# A square barrier for massless Dirac electrons, tuned to V = E

An electron wave in a graphene-like sheet meets a potential step of height $V$ and width $D$ at an angle. This guide derives its transmission probability twice, first with a transfer matrix and then with a sum over internal reflections. Each route is applied to the case $V=E$, where the waves inside the barrier are evanescent. At each **Predict** prompt, write down your answer before reading on.

## 1. The model and its conventions

Take one valley of a massless Dirac sheet with Hamiltonian

$$H=v(\sigma_x p_x+\sigma_y p_y)+V(x),$$

where $V(x)=V>0$ for $0<x<D$ and $V(x)=0$ elsewhere. The two spinor components are the amplitudes on sublattices A and B. The energy satisfies $E>0$, so both outer regions are n-type. The barrier is p-type for $V>E$, which makes the structure n-p-n. The case $V=E$ is the border of that regime, with the energy at the Dirac point of the barrier.

The potential does not depend on $y$, so $\psi=e^{ik_yy}\,(\psi_A,\psi_B)^T$ with one conserved $k_y$. Define

$$k=\frac{E}{\hbar v},\qquad w=\frac{E-V}{\hbar v},\qquad U=\frac{V}{\hbar v}=k-w,\qquad q^2=w^2-k_y^2 .$$

The number $w$ carries a sign: it is negative in the n-p-n regime and zero at $V=E$. The angle of incidence $t$, with $|t|<\pi/2$, is defined by $k_y=k\sin t$ and $k_x=k\cos t>0$.

Outside the barrier, the waves $e^{\pm ik_xx}$ carry the spinors

$$u_+=\begin{pmatrix}1\\ e^{it}\end{pmatrix},\qquad u_-=\begin{pmatrix}1\\ -e^{-it}\end{pmatrix}.$$

The current density along $x$ is $j_x=v\,\psi^\dagger\sigma_x\psi=2v\,\mathrm{Re}(\psi_A^*\psi_B)$. It equals $2v\cos t$ for $u_+$ and $-2v\cos t$ for $u_-$.

Let the incident wave have amplitude 1, the reflected wave amplitude $r$, and the transmitted wave the form $\tau\,u_+e^{ik_x(x-D)}$. The incident and transmitted waves have the same spinor, so the ratio of their currents is $T=|\tau|^2$.

**Predict.** Which quantities must be continuous at $x=0$ and $x=D$: the spinor, its derivative, or both?

The equation is of first order in $x$ and the potential is finite. A jump of $\psi$ would produce a delta function that no other term could cancel, so both components of $\psi$ are continuous. No condition on the derivative is needed.

One kinematic identity serves both routes. With $k_y=k\sin t$,

$$(w-k_y\sin t)^2-q^2\cos^2t=w^2\sin^2t-2wk_y\sin t+k_y^2=(w\sin t-k_y)^2=U^2\sin^2t. \tag{1}$$

The first equality uses $q^2=w^2-k_y^2$ and $\sin^2t+\cos^2t=1$. The last uses $w\sin t-k_y=(w-k)\sin t=-U\sin t$.

## 2. The result to be derived

$$\boxed{T=\frac{\cos^2t}{\cos^2t+U^2\sin^2t\,\dfrac{\sin^2(qD)}{q^2}}} \tag{2}$$

The quotient $\sin(qD)/q$ depends on $q$ through $q^2$. It is real for either sign of $q^2$, and at $q=0$ it takes its limit $D$. At $V=E$ we have $w=0$, $U=k$ and $q^2=-k_y^2$, so that

$$\boxed{T=\frac{\cos^2t}{\cos^2t+\sinh^2(kD\sin t)}\qquad(V=E)} \tag{3}$$

## 3. First route: carry the spinor across the barrier

### Step 1: an equation for the spinor

Inside the barrier, $H\psi=E\psi$ divided by $\hbar v$ reads

$$-i\sigma_x\psi'+k_y\sigma_y\psi=w\psi .$$

Multiply from the left by $i\sigma_x$ and use $\sigma_x^2=1$ and $\sigma_x\sigma_y=i\sigma_z$:

$$\psi'=M\psi,\qquad M=iw\sigma_x+k_y\sigma_z=\begin{pmatrix}k_y&iw\\ iw&-k_y\end{pmatrix}.$$

**Predict.** The solution is $\psi(D)=e^{MD}\psi(0)$. What does $M^2$ look like, and what does that do to the exponential series?

The cross terms cancel because $\sigma_x$ and $\sigma_z$ anticommute, which leaves $M^2=(k_y^2-w^2)\,\mathbb 1=-q^2\,\mathbb 1$. The even powers in the series sum to a cosine and the odd powers to a sine:

$$e^{MD}=C\,\mathbb 1+S\,M,\qquad C=\cos(qD),\qquad S=\frac{\sin(qD)}{q}.$$

Both $C$ and $S$ are real, whether $q$ is real or imaginary. The inverse follows from $D\to-D$ and is $e^{-MD}=C\,\mathbb 1-S\,M$.

### Step 2: match and eliminate the reflected wave

Continuity at both edges gives $\tau u_+=e^{MD}(u_++ru_-)$, or

$$u_++r\,u_-=\tau\,(C-SM)\,u_+ .$$

**Predict.** We want $\tau$ but not $r$. Which row vector removes $u_-$?

The row $\ell=(e^{-it},\,1)$ does, since $\ell u_-=e^{-it}-e^{-it}=0$. The other two products are

$$\ell u_+=e^{-it}+e^{it}=2\cos t,$$

$$\ell Mu_+=e^{-it}\left(k_y+iwe^{it}\right)+\left(iw-k_ye^{it}\right)=2i\,(w-k_y\sin t).$$

Multiplying the matching equation by $\ell$ therefore gives

$$\tau=\frac{\cos t}{C\cos t-iS\,(w-k_y\sin t)}. \tag{4}$$

### Step 3: take the modulus

Since $C$ and $S$ are real,

$$T=\frac{\cos^2t}{C^2\cos^2t+S^2(w-k_y\sin t)^2}.$$

Replace $C^2$ by $1-q^2S^2$. The coefficient of $S^2$ in the denominator becomes the left side of identity (1), which equals $U^2\sin^2t$. This is result (2).

### Step 4: set V = E

**Predict.** For $w=0$ the matrix $M$ is diagonal. What happens to the two sublattice amplitudes as $x$ increases?

They decouple:

$$\psi_A(x)=\psi_A(0)\,e^{k_yx},\qquad \psi_B(x)=\psi_B(0)\,e^{-k_yx}.$$

For $k_y>0$ the A component grows and the B component decays. The product $\psi_A^*\psi_B$ does not depend on $x$, so the current is the same throughout the barrier. If either component were absent, the current would vanish. Transport at $V=E$ thus needs the growing and the decaying wave together.

In equation (4), $C=\cosh(k_yD)$ and $S=\sinh(k_yD)/k_y$, so

$$\tau=\frac{\cos t}{\cosh(k_yD)\cos t+i\sinh(k_yD)\sin t}=\frac{\cos t}{\cosh(k_yD+it)} .$$

With $|\cosh(a+ib)|^2=\sinh^2a+\cos^2b$ for real $a$ and $b$, this gives result (3).

## 4. Second route: add up the internal reflections

Now start afresh and treat each edge as a separate scatterer. A wave enters at $x=0$, crosses the barrier, and partly returns from $x=D$. The transmitted amplitude is the sum over all numbers of round trips.

Take $k_y\ge0$ and $q\neq0$ first. Exchanging the sublattices, $\psi\to\sigma_x\psi$, turns the problem for $k_y$ into the one for $-k_y$, so $T$ is even in $k_y$. The case $q=0$ follows by continuity.

### Step 1: two interior waves

The waves $e^{iqx}$ and $e^{-iqx}$ inside the barrier carry the spinors

$$a=\begin{pmatrix}w\\ g\end{pmatrix},\qquad b=\begin{pmatrix}-g\\ w\end{pmatrix},\qquad g=q+ik_y .$$

To check $a$, insert it in the Dirac equation: the two rows require $(q-ik_y)g=w^2$ and $(q+ik_y)w=wg$, and both hold. For $b$ the rows require $-(q+ik_y)w=-wg$ and $(q-ik_y)g=w^2$, which are the same conditions.

**Predict.** In the n-p-n regime with real $q$, does the wave that carries current to the right have positive or negative $q$?

The current of $a$ is $2v\,wq$. It points to the right when $q$ has the sign of $w$, so for $w<0$ we take $q<0$. When $q^2<0$ we take $q=i\kappa$ with $\kappa=\sqrt{k_y^2-w^2}>0$, so that $a$ decays to the right and $b$ decays to the left. With these choices $a$ starts at the left edge and $b$ at the right edge.

### Step 2: what each edge does

**Entering at the left edge.** The condition is $u_++r_0u_-=\tau_1a$. Multiplying by $\ell=(e^{-it},1)$, which removes $u_-$, gives

$$\tau_1=\frac{2\cos t}{g+we^{-it}}.$$

**Arriving at the right edge.** The condition is $a+\rho\,b=\tau_2u_+$. The row $(e^{it},-1)$ removes $u_+$, and the first component then supplies $\tau_2=w-\rho g$:

$$\rho=\frac{w-ge^{-it}}{g+we^{-it}},\qquad \tau_2=\frac{(w^2+g^2)\,e^{-it}}{g+we^{-it}}=\frac{2qg\,e^{-it}}{g+we^{-it}} .$$

The last form uses $w^2+g^2=2q^2+2iqk_y=2qg$.

**Returning to the left edge.** Here $b+\rho_La$ must be a multiple of $u_-$. Multiplying by $\ell$ gives

$$\rho_L=-\frac{\ell b}{\ell a}=\frac{ge^{-it}-w}{g+we^{-it}}=-\rho .$$

### Step 3: the geometric series

**Predict.** By what factor does one extra round trip multiply the amplitude?

There are two crossings and two reflections, so the factor is $\rho\rho_Le^{2iqD}=-\rho^2e^{2iqD}$. Hence

$$\tau=\tau_1\tau_2e^{iqD}\sum_{n=0}^{\infty}\left(-\rho^2e^{2iqD}\right)^n=\frac{\tau_1\tau_2e^{iqD}}{1+\rho^2e^{2iqD}} .$$

The series converges in both regimes:

- For real $q$, current conservation at the right edge reads $2wq(1-|\rho|^2)=2\cos t\,|\tau_2|^2$. The right side is positive and $wq>0$, so $|\rho|<1$.
- For $q=i\kappa$, put $g=iG$ with $G=\kappa+k_y$. The numerator and the denominator of $\rho$ both have squared modulus $w^2+G^2-2wG\sin t$, so $|\rho|=1$. The factor $e^{-2\kappa D}<1$ then secures convergence.

### Step 4: simplify the sum

Insert the edge amplitudes and divide through by $e^{iqD}$:

$$\tau=\frac{4qg\cos t\,e^{-it}}{(g+we^{-it})^2e^{-iqD}+(w-ge^{-it})^2e^{iqD}} .$$

Split the exponentials into cosine and sine. The coefficient of $\cos(qD)$ in the denominator is

$$(g^2+w^2)(1+e^{-2it})=4qg\cos t\,e^{-it}.$$

The coefficient of $i\sin(qD)$ is

$$(w^2-g^2)(1-e^{-2it})-4gwe^{-it}=4g\,e^{-it}(k_y\sin t-w),$$

because $w^2-g^2=2k_y^2-2iqk_y=-2ik_yg$ and $1-e^{-2it}=2ie^{-it}\sin t$. Cancel $4g\,e^{-it}$:

$$\tau=\frac{q\cos t}{q\cos(qD)\cos t-i\sin(qD)\,(w-k_y\sin t)} .$$

Divide the numerator and the denominator by $q$. Then $\cos(qD)$ and $\sin(qD)/q$ are real in both regimes, and

$$\frac1T=\cos^2(qD)+\frac{\sin^2(qD)}{q^2}\,\frac{(w-k_y\sin t)^2}{\cos^2t}=1+\frac{\sin^2(qD)}{q^2}\,\frac{U^2\sin^2t}{\cos^2t},$$

where the second step uses $\cos^2(qD)=1-\sin^2(qD)$ and identity (1). This is result (2) again.

### Step 5: the same sum at V = E

For $w=0$ and $k_y>0$ we have $q=ik_y$ and $g=2ik_y$. The spinor $a$ then lives on sublattice B and $b$ on sublattice A. The edge amplitudes reduce to $\rho=-e^{-it}$ and $\tau_1\tau_2=2\cos t\,e^{-it}$, so

$$\tau=\frac{2\cos t\,e^{-it}e^{-k_yD}}{1+e^{-2it}e^{-2k_yD}}=\frac{\cos t}{\cosh(k_yD+it)} .$$

Its squared modulus is result (3). Each round trip shrinks the amplitude by $e^{-2k_yD}$, and its phase $\pi-2t$ comes entirely from the edges.

## 5. Reading the result

### Where the resonances are

**Predict.** Formula (2) contains a product of $\sin^2t$ and $\sin^2(qD)/q^2$. When is $T=1$?

Since $U>0$, one of those two factors must vanish. Either $t=0$, or $q$ is real and $|q|D=n\pi$ with $n=1,2,3,\dots$ The value $n=0$ is excluded, because $\sin(qD)/q$ tends to $D$ there. In the n-p-n regime the second condition places the Fabry-Perot resonances at

$$V_n=E+\hbar v\sqrt{k_y^2+(n\pi/D)^2} .\tag{5}$$

At $V=E$ the factor is $\sinh^2(k_yD)/k_y^2>0$, so no Fabry-Perot resonance exists and $T=1$ requires $t=0$. As $|t|$ grows, $\sinh^2(kD\sin t)$ rises and $\cos^2t$ falls. The transmission therefore decreases steadily from 1 towards 0 at grazing incidence.

### The form with a refraction angle

For $|w|>|k_y|$, take $q>0$ and define $p$ by $\sin p=k_y/|w|$ and $\cos p=q/|w|$. Let $s=1$ and $s'=\pm1$ be the signs of $E$ and $E-V$. The modulus found in Step 3 of the first route becomes

$$T=\frac{\cos^2t\cos^2p}{\cos^2t\cos^2p\cos^2(qD)+\sin^2(qD)\,(1-ss'\sin t\sin p)^2} .$$

Here $p$ is the angle of the interior wavevector. At $V=E$ with $k_y\ne0$ no real $p$ exists, and formula (2) is the one to use.

For $V\to\infty$ at fixed $E$ and $t$, with the phase $qD$ kept as a variable, $U^2/q^2\to1$. Formula (2) then tends to

$$T=\frac{\cos^2t}{\cos^2t+\sin^2t\sin^2(qD)}=\frac{\cos^2t}{1-\cos^2(qD)\sin^2t} .$$

### Numbers for a model sheet

Assume a velocity $v=$ 10⁶ m/s, an energy $E=$ 0.1 eV and a barrier width $D=$ 20 nm. Then $kD=$ 3.04, and formula (3) gives for $V=E$:

| Angle of incidence (degrees) | $T$ at $V=E$ |
|---|---|
| 10 | 0.761 |
| 20 | 0.366 |
| 40 | 0.0469 |

**Predict.** How would you find the angle at which half the current passes?

Set $T=1/2$ in formula (3), which requires $\sinh(kD\sin t)=\cos t$ for $t>0$. The root is $t=$ 16.3 degrees.

Now keep the angle at 20 degrees and raise the barrier. Equation (5) with $n=1$ gives full transmission at $V_1=$ 0.209 eV.

The barrier height $V$ is varied in the plot of formula (2), at angles of 20 and 40 degrees, with $E=$ 0.1 eV, $D=$ 20 nm and $v=$ 10⁶ m/s held fixed. Each curve has its deepest minimum slightly above $V=E$ and then climbs to $T=1$ at its first Fabry-Perot resonance. At the larger angle the minimum is much deeper and the resonance lies at a higher barrier.

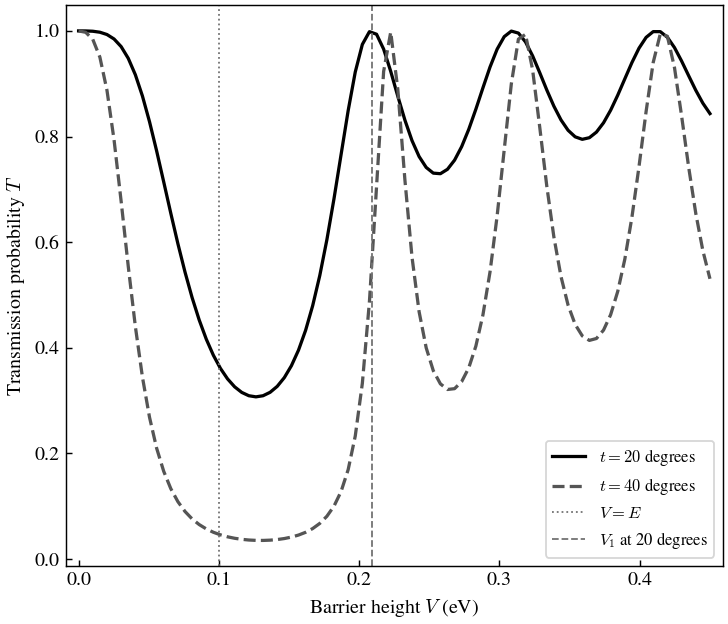

### Try it yourself

**Question.** At $V=E$ and fixed $t\neq0$, how does $T$ fall with $D$ when the barrier is very wide?

**Answer.** For $|k_y|D\to\infty$, $\sinh^2(k_yD)$ approaches $e^{2|k_y|D}/4$ in ratio and outgrows $\cos^2t$. Hence $T\,e^{2|k_y|D}\to4\cos^2t$.

## 6. What each route assumes

**Both routes** assume:

- a single valley with massless Dirac electrons and one velocity $v$ everywhere;
- a potential that is uniform along $y$, constant inside the barrier and zero outside, with abrupt edges;
- elastic, phase-coherent motion;
- identical outer regions with $E>0$ and $|t|<\pi/2$.

**The transfer-matrix route** carries the spinor from edge to edge with one matrix exponential. It needs no choice of interior waves and no direction of travel. It covers real, zero and imaginary $q$ in one calculation.

**The reflection-sum route** adds three things:

- The two interior waves must be independent, which requires $q\neq0$; the case $q=0$ is reached as a limit.
- Each wave must be assigned to the edge where it starts, by its current for real $q$ and by its decay for imaginary $q$.
- The series must converge, which follows from current conservation in the first case and from $D>0$ in the second.